APPENDIX. SIGN AND SCHWARZ BOUND OF THE RI ERROR IN AN F12 PAIR ENERGY

1. Conventions and model

The model is Li⁺ (Z = 3) with a fixed point nucleus and a non-relativistic Hamiltonian. Lengths are in a₀/Z and one-electron energies in Z²Eh. Then h = −½∇² − 1/r, the lowest orbital is φ = π^(−1/2) e^(−r) with energy −½, and the reference is Φ = φ(1)φ(2), a singlet with ε = −1. The perturbation is g/Z with g = 1/r₁₂. A second-order energy is therefore (1/Z)² · Z²Eh = Eh times a number free of Z, and pair energies below are in Eh.

All functions are real, ⟨a⟩ means ⟨Φ|a|Φ⟩, and ⟨a M b⟩ means ⟨aΦ|M|bΦ⟩. For a function p of one radius, ⟨p⟩ = ∫₀^∞ 4r² e^(−2r) p(r) dr. A prime on such a function is d/dr. Put

A = h₁ + h₂ − ε,  O = |φ⟩⟨φ|,  Q = (1 − O₁)(1 − O₂).

The pair energy e is the minimum of the Hylleraas functional

H[u] = 2⟨u|g|Φ⟩ + ⟨u|A|u⟩ over all u with Qu = u.  (1)

The F12 ansatz is u = c Q f Φ with f = r₁₂. With V = ⟨f Q g⟩, X = ⟨f Q f⟩, B = ⟨f Q (h₁ + h₂) Q f⟩ and B̃ = B − εX, it gives

H(c) = 2cV + c²B̃,  c = −V/B̃,  minimum −V²/B̃.  (2)

The resolution of the identity (RI) inserts an orthogonal projector P′ on an auxiliary set beside each single O:

Q_N = 1 − O₁P′₂ − P′₁O₂ + O₁O₂.  (3)

Here P′ spans the N functions φ(r) rⁿ, n = 0, …, N − 1. All of them are s functions, and the first is φ itself. V_N, X_N, B_N and B̃_N are the integrals with Q_N in place of Q, and e_N = −V_N²/B̃_N.

2. An attempt that is WRONG

Three auxiliary sets give

N = 1:  e₁ = −0.1348 Eh
N = 2:  e₂ = −0.03130 Eh
N = 3:  e₃ = −0.03794 Eh

(W1) Each value is the minimum over c of a functional of the form (2).
(W2) Hylleraas values are upper bounds, so e ≤ e_N for every N.
(W3) The lowest upper bound is the closest one, so N = 1 is the best set.

Wrong answer: the pair energy is at or below −0.1348 Eh, and the auxiliary functions added at N = 2 and N = 3 make the result worse.

3. The symptom

The value e₁ lies below a rigorous lower bound to e. To obtain that bound, take any u with Qu = u and let ρ = Q(gΦ + Au). Since A commutes with Q, completing the square in (1) gives

e = H[u] − ⟨ρ|A⁻¹|ρ⟩,

with the inverse taken in the range of Q. There both electrons are orthogonal to φ, so each h is at least −1/8 and A ≥ −1/4 + 1 = 3/4. Hence

e ≥ H[u] − (4/3)⟨ρ|ρ⟩.  (4)

The averages of g and f over one electron in φ² are

J(r) = 1/r − (1 + 1/r) e^(−2r),
U(r) = r + 1/r − (½ + 1/r) e^(−2r),

with ⟨g⟩ = ⟨J⟩ = 5/8 and ⟨f⟩ = ⟨U⟩ = 35/16. Since fg = 1,

V = 1 − 2⟨UJ⟩ + ⟨f⟩⟨g⟩ = −0.1490.

For B̃, use AΦ = 0, which gives ⟨f A f⟩ = ½⟨|∇₁f|² + |∇₂f|²⟩ = 1. In the same way, with a = h + ½ and aφ = 0, ⟨pφ|a|pφ⟩ = ½⟨p′²⟩. Splitting 1 = Q + O₁(1 − O₂) + (1 − O₁)O₂ + O₁O₂, whose parts all commute with A, leaves

B̃ = 1 − ⟨U′²⟩ = 0.5700.

Now take u = (1/3) Q f Φ. Differentiation gives

A f Φ = (w − 2g)Φ,  w = (r₁ + r₂)(1 − cos θ)/r₁₂,

where θ is the angle between the two position vectors. So ρ = (1/3) Q (g + w)Φ. Averaging A f Φ over one electron gives (U′ − J)φ, so the average of w is U′ + J and that of g + w is 2J + U′. Since ⟨f⟩ is a constant, ⟨Φ|A f Φ⟩ = 0 and ⟨w⟩ = 2⟨g⟩ = 5/4. Therefore

9⟨ρ|ρ⟩ = ⟨(g + w)²⟩ − 2⟨(2J + U′)²⟩ + (15/8)².

For the first term let k = r₂/r₁, y = cos θ and s = r₁ + r₂. Under the density Φ², s is independent of k and y, with ⟨1/s⟩ = 2/5 and ⟨1/s²⟩ = 1/5, and k has the density 30k²/(1 + k)⁶. By the symmetry of the two electrons,

⟨(g + w)²⟩ = ∫₀¹ dk ∫₋₁¹ dy [30k²/(1 + k)⁴] [1/5 + (4/5)(1 − y) + (1 − y)²]/(1 + k² − 2ky)
= 15π²/8 − 44/3.

Equation (4) becomes

e ≥ (2/3)V + B̃/9 − (4/3)⟨ρ|ρ⟩ = −0.07391 Eh.

The exact integrals in (2) supply the upper bound −V²/B̃ = −0.03896 Eh. The pair energy lies between these two numbers, and e₁ = −0.1348 Eh lies below both.

The curve for N = 1 falls through the lower bound to e and has its minimum well below it, while the curves for N = 2 and N = 3 stay above the bound, the latter close to the curve with the exact Q. Plotted is the functional (2) against the amplitude c for f = r₁₂, with the exact integrals and with those of the three auxiliary sets; the horizontal line is the bound from (4).

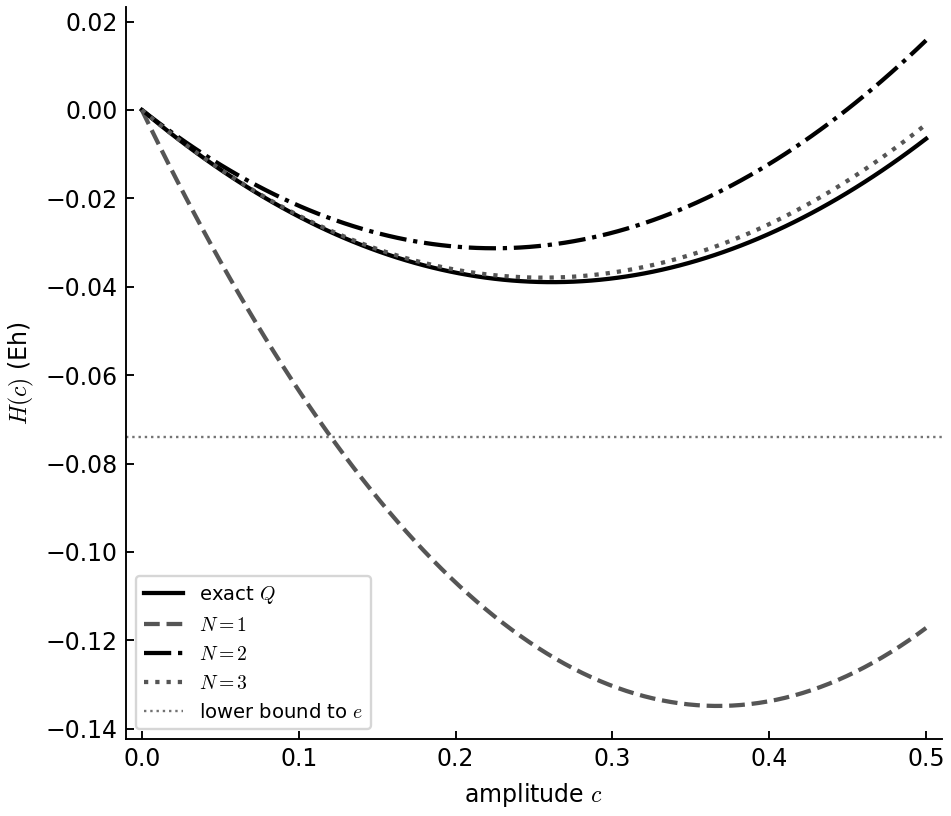

4. The faulty line

The faulty line is (W2), and (W3) then reads a lower energy as a better one. The bound in (1) requires Qu = u. The value e_N belongs to the function c Q_N f Φ, which has a part outside the range of Q. That e_N is a minimum over c does not restore the condition.

5. The mended derivation

Step 1, the sign. Expanding Q and subtracting it from (3) gives

Q_N − Q = D,  D = O₁(1 − P′₂) + (1 − P′₁)O₂.  (5)

Each term is a product of two commuting orthogonal projectors, hence D ≥ 0 and

δX = X_N − X = ⟨f D f⟩ ≥ 0.  (6)

Enlarging a nested auxiliary set lowers 1 − P′ and with it D, so δX cannot increase with N.

Step 2, the Schwarz bound. Because D ≥ 0, ⟨a D b⟩ is a semi-definite inner product, and δV = V_N − V = ⟨g D f⟩ obeys

|δV|² ≤ ⟨f D f⟩⟨g D g⟩.  (7)

This limits the size of δV and leaves its sign open.

Step 3, the energy. At fixed c the shift of (2) is

Δ₁ = 2c δV + c² δB̃,  δB̃ = δ(B − εX),  (8)

with no further term. If c is optimised again and B̃_N > 0, completing the square about the old c = −V/B̃ gives

e_N − (−V²/B̃) = Δ₁ − (δV + c δB̃)²/B̃_N.  (9)

The last term is of second order in the RI errors. Fixed and optimised amplitudes thus share the first-order shift Δ₁.

Step 4, the bound. Here P′ contains φ, so the two terms of D are mutually orthogonal, and both are orthogonal to Q. Q_N is then itself a projector, whose range is that of Q plus products of φ with functions outside P′. So e_N is an upper bound to the minimum of H over this larger range. That minimum is at or below e, so no inequality between e_N and e follows. The Hylleraas bound on the pair energy is lost.

6. Size of the error for Li⁺

Let p φ = (1 − P′)Uφ and q φ = (1 − P′)Jφ. Because U and J are spherical, s functions are all that P′ needs for these integrals. Then D f Φ = [p(r₁) + p(r₂)]Φ, the same holds for g with q, and p and q are orthogonal to 1 under ⟨ ⟩. It follows that

δX = 2⟨p²⟩,  ⟨g D g⟩ = 2⟨q²⟩,  δV = 2⟨pq⟩,  δB̃ = ⟨p′²⟩.

The last relation uses QD = 0 and the commutation of A with Q, which remove the cross terms. For N = 1, p = U − 35/16 and q = J − 5/8. Larger N subtracts the components of U and J along the further orthonormal polynomials, (3 − 2r)/√3 for N = 2 and also (2r² − 8r + 6)/√6 for N = 3. In scaled units:

N | δX | δV | Schwarz limit on |δV| | δB̃
1 | 0.816 | −0.218 | 0.240 | 0.430
2 | 0.0187 | 0.00969 | 0.0101 | 0.0503
3 | 0.00279 | 5.79 × 10⁻⁴ | 8.98 × 10⁻⁴ | 0.0108

With c = 0.2614, the energy errors relative to −V²/B̃ are, in Eh:

N | first order, Δ₁ | full shift, (9)
1 | −0.0847 | −0.0959
2 | 0.00850 | 0.00766
3 | 0.00104 | 0.00102

For N = 1 the negative δV outweighs the positive δB̃ term, and the energy falls by 2.61 eV. For N = 2 and N = 3 both terms are positive and the energy lies too high. The sign of the energy error thus changes within one nested sequence, while δX falls at each step.

In ordinary units X carries a factor a₀²/Z², so δX for Li⁺ is 0.0907 a₀² at N = 1 and 3.09 × 10⁻⁴ a₀² at N = 3. The set that the wrong attempt called best has the largest δX and the largest energy error of the three. The mended result for this ansatz is −V²/B̃ = −0.03896 Eh, which is an upper bound to e because its trial function satisfies Qu = u.